# Capillary fill time of an underfill beneath a flip chip

## Problem

A square silicon die of side $L$ = 10 mm is mounted above an organic laminate, leaving a gap of height $h$ = 75 µm. The assembly is held at 90 °C. Underfill is supplied along the whole of one edge of the die. Capillarity draws it towards the opposite edge, through which the displaced gas escapes.

The underfill is a model liquid with the following assumed properties at this temperature. All numerical results below belong to this model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Viscosity | $\mu$ | 0.5 Pa s |
| Surface tension | $\gamma$ | 0.03 N/m |
| Contact angle on die and laminate | $\theta$ | 30° |
| Density | $\rho$ | 1600 kg/m³ |

Use the following premises unless a part of the problem replaces one of them.

1. The die and the laminate are rigid, plane, parallel walls at a fixed distance, with no bumps between them. The temperature is uniform, and gravity is left out.
2. The liquid is incompressible and Newtonian, has a constant viscosity, and does not slip at the walls.
3. The front is straight and parallel to the inlet edge. The two lateral edges of the gap pass no liquid and exert no force.
4. The flow is parallel to the walls over the whole wetted length, and the inertia of the liquid is omitted. The regions at the inlet and at the meniscus, where the flow turns, are assigned no pressure drop of their own.
5. The meniscus has its static shape. It meets both walls at the same constant angle $\theta<\pi/2$, measured through the liquid.
6. The supply at the inlet and the gas ahead of the front are both at the ambient pressure $p_0$. The gap is empty at time $t=0$.

**(a)** Find the pressure difference across the meniscus.

**(b)** Find the velocity profile in the gap and the relation between the mean velocity and the pressure gradient.

**(c)** Derive the position of the front as a function of time, and evaluate the fill time. Decide whether the gap fills within an allowed time $t_b$ = 60 s, and find the viscosity, or else the gap height, at which this limit is just met.

**(d)** Find the dispensed volume and, at the end of filling, the flow rate, the wall shear stress and the force that the liquid pressure exerts on the die. Show that the surface energy released equals the energy dissipated by viscosity.

**(e)** Find the delay caused by the inertia of the liquid column in a one-dimensional momentum balance. Find separately the delay caused by the displaced gas, with an assumed gas viscosity $\mu_g$ = 2.0 × 10⁻⁵ Pa s.

**(f)** Find the fill time if the contact angle on the laminate has the assumed value $\theta_s$ = 60° while that on the die is unchanged. Then find it if curing raises the viscosity according to the assumed law $\mu(t)=\mu\,e^{t/t_c}$, with an assumed time constant $t_c$ = 300 s, and finally if both changes act together.

## Solution

### Coordinates and conventions

The coordinate $x$ runs from the inlet edge, $x=0$, to the far edge, $x=L$. The coordinate $z$ runs from the laminate, $z=0$, to the die, $z=h$. The width of the gap along the front is $w$, and $w=L$ for the square die. The front position $X(t)$ is defined so that the volume of liquid in the gap is $whX$. A dot denotes a time derivative.

The liquid pressure just behind the meniscus is $p_m$. The capillary pressure is defined as $\Delta p=p_0-p_m$, so it is positive when the liquid at the front is below ambient pressure.

### (a) Capillary pressure

By premise 3 the meniscus is curved in the $x$–$z$ plane and straight along the front. Describe it by $x=f(z)$, with the liquid on the side $x<f(z)$, and let a prime denote $d/dz$. The Young–Laplace law equates the pressure jump to the surface tension times the curvature:

$$
\Delta p=\gamma\,\frac{f''}{(1+f'^2)^{3/2}}=\gamma\,\frac{d}{dz}\left(\frac{f'}{\sqrt{1+f'^2}}\right). \tag{1}
$$

With this sign, a meniscus that runs ahead at the walls and lags in the middle has $f''>0$ and lowers the pressure in the liquid.

The quantity in the large parentheses is the $x$ component of the unit tangent to the meniscus, taken in the direction of increasing $z$. For use in part (f), let the contact angles be $\theta_d$ on the die and $\theta_s$ on the laminate. The tangent component is then $+\cos\theta_d$ at $z=h$ and $-\cos\theta_s$ at $z=0$. For a static meniscus without gravity $\Delta p$ is independent of $z$, and integration of Eq. (1) across the gap gives

$$
\Delta p\,h=\gamma\,(\cos\theta_d+\cos\theta_s). \tag{2}
$$

With the equal angles of premise 5 this becomes

$$
\Delta p=\frac{2\gamma\cos\theta}{h}. \tag{3}
$$

The curvature is constant, so the meniscus is a circular arc of radius $R=\gamma/\Delta p=h/(2\cos\theta)$. The condition $\theta<\pi/2$ makes $\Delta p$ positive, and the liquid is drawn into the gap. Inserting the data,

$\Delta p$ = 2 × (0.03 N/m) × 0.866 / (7.50 × 10⁻⁵ m) = **693 Pa**,

and the radius of the arc is $R$ = 43.3 µm. Neither value depends on the position of the front.

### (b) Flow in the gap

By premise 4 the velocity has a single component $u$, directed along $x$. Incompressibility then requires $\partial u/\partial x=0$, so that $u=u(z,t)$. Without inertia and gravity, the Navier–Stokes equations reduce to

$$
\frac{\partial p}{\partial z}=0,\qquad \mu\,\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x}. \tag{4}
$$

The first equation makes the pressure uniform across the gap. In the second, the left side is independent of $x$ and the right side is independent of $z$. Both sides therefore equal one function of time, which we write as $-G(t)$. The pressure falls linearly along the column, and $G$ is the magnitude of its gradient.

Two integrations give $u=-Gz^2/(2\mu)+C_1z+C_2$. The no-slip condition at $z=0$ sets $C_2=0$, and that at $z=h$ sets $C_1=Gh/(2\mu)$. The profile is the parabola

$$
u(z,t)=\frac{G}{2\mu}\,z\,(h-z). \tag{5}
$$

Its mean over the gap is

$$
U=\frac1h\int_0^h u\,dz=\frac{G}{2\mu h}\left(\frac{h^3}{2}-\frac{h^3}{3}\right)=\frac{h^2G}{12\mu}. \tag{6}
$$

Eliminating $G$ gives $u=6Uz(h-z)/h^2$. The velocity on the midplane is thus $3U/2$, and the shear stress on either wall has the magnitude

$$
\sigma_w=\mu\left.\frac{\partial u}{\partial z}\right|_{z=0}=\frac{6\mu U}{h}. \tag{7}
$$

### (c) Motion of the front and fill time

The pressure is $p_0$ at the inlet and $p_0-\Delta p$ at the front. Since it varies linearly between them,

$$
p(x,t)=p_0-\Delta p\,\frac{x}{X},\qquad G=\frac{\Delta p}{X}. \tag{8}
$$

The liquid volume $whX$ grows at the rate $whU$ at which liquid crosses the inlet, so $\dot X=U$. Combining Eqs. (3), (6) and (8) gives the equation of motion of the front:

$$
\dot X=\frac{h^2\,\Delta p}{12\mu X}=\frac{h\gamma\cos\theta}{6\mu X}. \tag{9}
$$

The driving pressure is constant, while the length of liquid that it has to move increases, so the front slows down as it advances. Multiplication by $2X$ turns the left side into $d(X^2)/dt$ and the right side into a constant. With $X(0)=0$ the solution is

$$
X^2=Kt,\qquad K=\frac{h^2\,\Delta p}{6\mu}=\frac{h\gamma\cos\theta}{3\mu}. \tag{10}
$$

This is the Washburn law for a parallel gap. The gap is full when $X=L$, which happens at the time $t_f=L^2/K$:

$$
\boxed{\,t_f=\frac{3\mu L^2}{h\gamma\cos\theta}\,} \tag{11}
$$

Equation (11) holds under premises 1 to 6. The width $w$ has dropped out, and the temperature enters through the values of $\mu$, $\gamma$ and $\theta$.

Since 1 Pa = 1 N/m², the numerator and the denominator are

$3\mu L^2$ = 3 × (0.5 Pa s) × (0.0100 m)² = 1.50 × 10⁻⁴ N s,

$h\gamma\cos\theta$ = (7.50 × 10⁻⁵ m) × (0.03 N/m) × 0.866 = 1.95 × 10⁻⁶ N.

Their quotient has the unit of time:

$t_f$ = (1.50 × 10⁻⁴ N s) / (1.95 × 10⁻⁶ N) = **77.0 s**.

The Washburn coefficient is $K$ = 1.30 mm²/s. The table follows the front through the gap, using $t=X^2/K$, $U=K/(2X)$ and $G=\Delta p/X$.

| $X/L$ | $X$ (mm) | $t$ (s) | $U$ (µm/s) | $G$ (Pa/mm) |
|---|---|---|---|---|
| 1/4 | 2.50 | 4.81 | 260 | 277 |
| 1/2 | 5 | 19.2 | 130 | 139 |
| 3/4 | 7.50 | 43.3 | 86.6 | 92.4 |
| 1 | 10.0 | 77.0 | 65.0 | 69.3 |

The first half of the gap fills in one quarter of the fill time, and the second half takes the remaining three quarters. The final speed, $L/(2t_f)$, is half the average speed $L/t_f$.

Doubling the flow length multiplies $t_f$ by four. Halving the gap doubles the capillary pressure, by Eq. (3), but divides the mean velocity at a given gradient by four, by Eq. (6). The net effect is to double the fill time.

The computed $t_f$ exceeds the allowed time of 60 s. Solving $t_f\le t_b$ for the viscosity at fixed gap, or for the gap at fixed viscosity, gives

$$
\mu\le\frac{h\gamma\cos\theta\;t_b}{3L^2},\qquad h\ge\frac{3\mu L^2}{\gamma\cos\theta\;t_b}. \tag{12}
$$

The limit is just met if the viscosity is lowered to **0.390 Pa s**, or if the gap is opened to **96.2 µm**.

### (d) Volume, stresses and energy balance

The volume of liquid needed to fill the gap is

$V=L^2h$ = (10 mm)² × (0.0750 mm) = **7.50 mm³**.

The flow rate is $Q=whU$. When the front reaches the far edge it has fallen to

$Q$ = (10 mm) × (0.0750 mm) × (0.0650 mm/s) = **0.0487 mm³/s**.

Substituting Eq. (9) into Eq. (7) gives the wall shear stress at any stage of filling:

$$
\sigma_w=\frac{\gamma\cos\theta}{X}. \tag{13}
$$

This stress is independent of both the viscosity and the gap height. Multiplied by the wetted area $2wX$ of the two walls, it gives a friction force $2w\gamma\cos\theta$, equal to the driving force $\Delta p\,wh$. At $X=L$,

$\sigma_w$ = (0.03 N/m) × 0.866 / (0.0100 m) = **2.60 Pa**,

which corresponds to a wall shear rate $\sigma_w/\mu$ = 5.20 s⁻¹.

The back of the die is at ambient pressure, whereas the liquid beneath it has the lower pressure of Eq. (8). The resulting force is directed towards the laminate and has the magnitude

$$
F=w\int_0^X (p_0-p)\,dx=\tfrac12\,\Delta p\,wX. \tag{14}
$$

As the front reaches the far edge,

$F$ = (693 Pa) × (0.0100 m)² / 2 = **0.0346 N**.

For the energy balance, let $\gamma_{sg}$ and $\gamma_{sl}$ be the free energies per unit area of a dry and a wetted wall. Young's equation gives $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$ on each wall. The meniscus keeps its shape as it moves, so its own area does not change. An advance $dX$ wets the area $2w\,dX$ and releases the free energy $2w\gamma\cos\theta\,dX$. Over the whole gap the release is

$$
W=2wL\gamma\cos\theta. \tag{15}
$$

The ambient pressure does no net work, because the work $p_0\,wh\,dX$ done at the inlet equals the work done against the gas at the front.

In a parallel flow the viscous dissipation per unit volume is $\mu(\partial u/\partial z)^2$. With $\partial u/\partial z=6U(h-2z)/h^2$, the power dissipated in the column is

$$
\Phi=wX\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{12\mu\,wX\,U^2}{h}. \tag{16}
$$

By Eq. (9), $12\mu XU/h=2\gamma\cos\theta$, and hence $\Phi=2w\gamma\cos\theta\,\dot X$. The dissipated power equals the rate of release of surface energy at each instant, and its integral from $0$ to $t_f$ is $W$. Numerically,

$W$ = 2 × (0.0100 m)² × (0.03 N/m) × 0.866 = **5.20 × 10⁻⁶ J**.

The viscosity and the gap height set the time over which this energy is dissipated, but they do not enter its amount.

### (e) Inertia of the liquid and resistance of the gas

**Inertia.** We now give the column its momentum $\rho whX\dot X$. The one-dimensional balance rests on two premises: the liquid enters from the supply carrying no momentum, and the wall stress keeps the form of Eq. (7). The driving force is $\Delta p\,wh$, and the friction on the two walls is $2wX\sigma_w=12\mu wX\dot X/h$. Newton's second law, divided by the cross-section $wh$, reads

$$
\rho\,\frac{d}{dt}\bigl(X\dot X\bigr)=\Delta p-\frac{12\mu}{h^2}\,X\dot X. \tag{17}
$$

This equation is linear in the product $X\dot X$, which relaxes towards $h^2\Delta p/(12\mu)=K/2$ with the time constant

$$
\tau=\frac{\rho h^2}{12\mu}. \tag{18}
$$

The column starts with zero length and zero momentum, so $X\dot X=(K/2)(1-e^{-t/\tau})$. A second integration gives

$$
X^2=K\left[t-\tau\left(1-e^{-t/\tau}\right)\right]. \tag{19}
$$

For $t\ll\tau$ the bracket has the leading term $t^2/(2\tau)$. The front in this balance therefore starts with the finite speed $\sqrt{K/(2\tau)}=\sqrt{\Delta p/\rho}$ = 0.658 m/s, whereas the speed in Eq. (9) diverges as $X\to0$.

Setting $X=L$ in Eq. (19) shows that the fill time with inertia, $t_i$, satisfies $t_i=t_f+\tau(1-e^{-t_i/\tau})$. The factor in parentheses lies between 0 and 1, so

$$
0<t_i-t_f<\tau. \tag{20}
$$

With the data of the problem,

$\tau$ = (1600 kg/m³) × (7.50 × 10⁻⁵ m)² / (12 × 0.5 Pa s) = **1.50 × 10⁻⁶ s**.

Within Eq. (17), inertia lengthens the fill time by a fraction smaller than $\tau/t_f$ = 1.9 × 10⁻⁸.

**Displaced gas.** We omit inertia again and replace the condition on the gas in premise 6. The gas is taken to be incompressible and in parallel, no-slip flow over the unfilled length $L-X$, and it reaches the pressure $p_0$ at the far edge. It moves with the same mean velocity $\dot X$ as the liquid, and Eq. (6) applies to it with $\mu_g$ in place of $\mu$. The capillary pressure must now supply the sum of the two viscous pressure drops:

$$
\Delta p=\frac{12\dot X}{h^2}\bigl[\mu X+\mu_g(L-X)\bigr]. \tag{21}
$$

Separating the variables and integrating over the length of the gap gives the fill time

$$
t_g=\frac{12}{h^2\Delta p}\int_0^L\bigl[\mu X+\mu_g(L-X)\bigr]dX=\frac{6(\mu+\mu_g)L^2}{h^2\Delta p}=t_f\left(1+\frac{\mu_g}{\mu}\right). \tag{22}
$$

The fractional delay is $\mu_g/\mu$ = 4.0 × 10⁻⁵, and the delay itself is $t_g-t_f$ = **0.0031 s**. The delay due to the gas is larger than that due to inertia, and each is less than one ten-thousandth of $t_f$.

### (f) Unequal contact angles and a curing liquid

**Unequal angles.** The contact angles enter the flow problem through $\Delta p$, and Eqs. (4) to (8) do not otherwise involve them. Inserting the general pressure of Eq. (2) into $t=6\mu L^2/(h^2\Delta p)$ gives

$$
t_u=\frac{6\mu L^2}{h\gamma\,(\cos\theta_d+\cos\theta_s)}. \tag{23}
$$

The gap fills if $\cos\theta_d+\cos\theta_s>0$, and Eq. (23) reduces to Eq. (11) for equal angles. With $\theta_d$ = 30° and $\theta_s$ = 60°, the sum of the cosines is 1.37 and the capillary pressure falls to 546 Pa. The fill time becomes

$t_u$ = (77.0 s) × 1.73 / 1.37 = **97.6 s**,

which is 27 % longer than with equal angles.

**Curing liquid.** Return to equal angles, and let all the liquid, in the gap and in the supply, have the same viscosity $\mu\,e^{t/t_c}$ at time $t$. The liquid remains Newtonian, and $\gamma$ and $\theta$ remain constant. Equation (4) contains no time derivative, so Eq. (9) holds with the instantaneous viscosity. With $K$ still defined by the initial viscosity, $d(X^2)/dt=Ke^{-t/t_c}$, and integration from $X(0)=0$ gives

$$
X^2=Kt_c\left(1-e^{-t/t_c}\right). \tag{24}
$$

The front now approaches a limiting distance $X_\infty=\sqrt{Kt_c}$ = 19.7 mm. The gap fills in a finite time if $X_\infty>L$, which is the same as $t_f<t_c$. For the given die this condition requires $h>3\mu L^2/(\gamma\cos\theta\;t_c)$ = 19.2 µm, and the given gap satisfies it. Setting $X=L$ in Eq. (24) and using $L^2=Kt_f$ yields

$$
t_{\mathrm{cure}}=-t_c\ln\left(1-\frac{t_f}{t_c}\right). \tag{25}
$$

Numerically,

$t_{\mathrm{cure}}$ = −(300 s) × ln(1 − 0.257) = **89.0 s**.

By the time the front arrives, the viscosity has risen to $\mu/(1-t_f/t_c)$ = 0.673 Pa s.

**Both changes.** Unequal angles change the constant $K$ in Eq. (24) to $L^2/t_u$, so Eq. (25) applies with $t_u$ in place of $t_f$. Since $t_u<t_c$, the gap still fills, and it does so in the time

$-t_c\ln(1-t_u/t_c)$ = −(300 s) × ln(1 − 0.325) = **118 s**.

The plot below shows the front position $X(t)$ from Eqs. (10) and (24), with equal and with unequal angles, for $h$ = 75 µm and an initial viscosity of 0.5 Pa s; each curve is held at $L$ = 10 mm once the gap is full. The larger contact angle on the laminate slows the front from the start, whereas curing with $t_c$ = 300 s has little effect at first and holds the front back increasingly as time goes on. In none of the four cases does the front reach the far edge within the allowed time $t_b$ = 60 s.

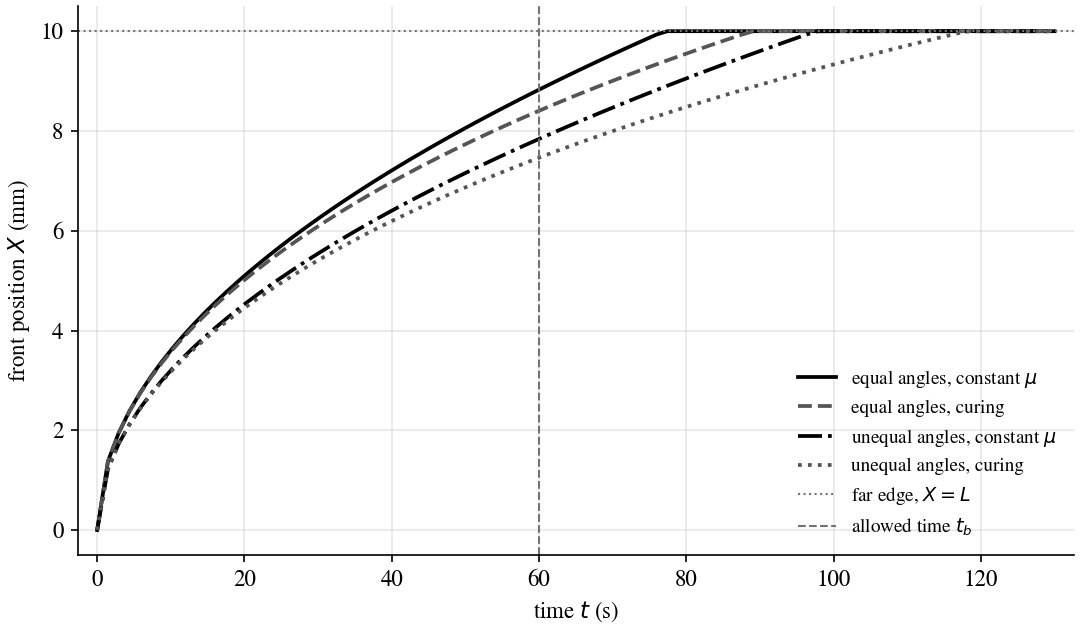

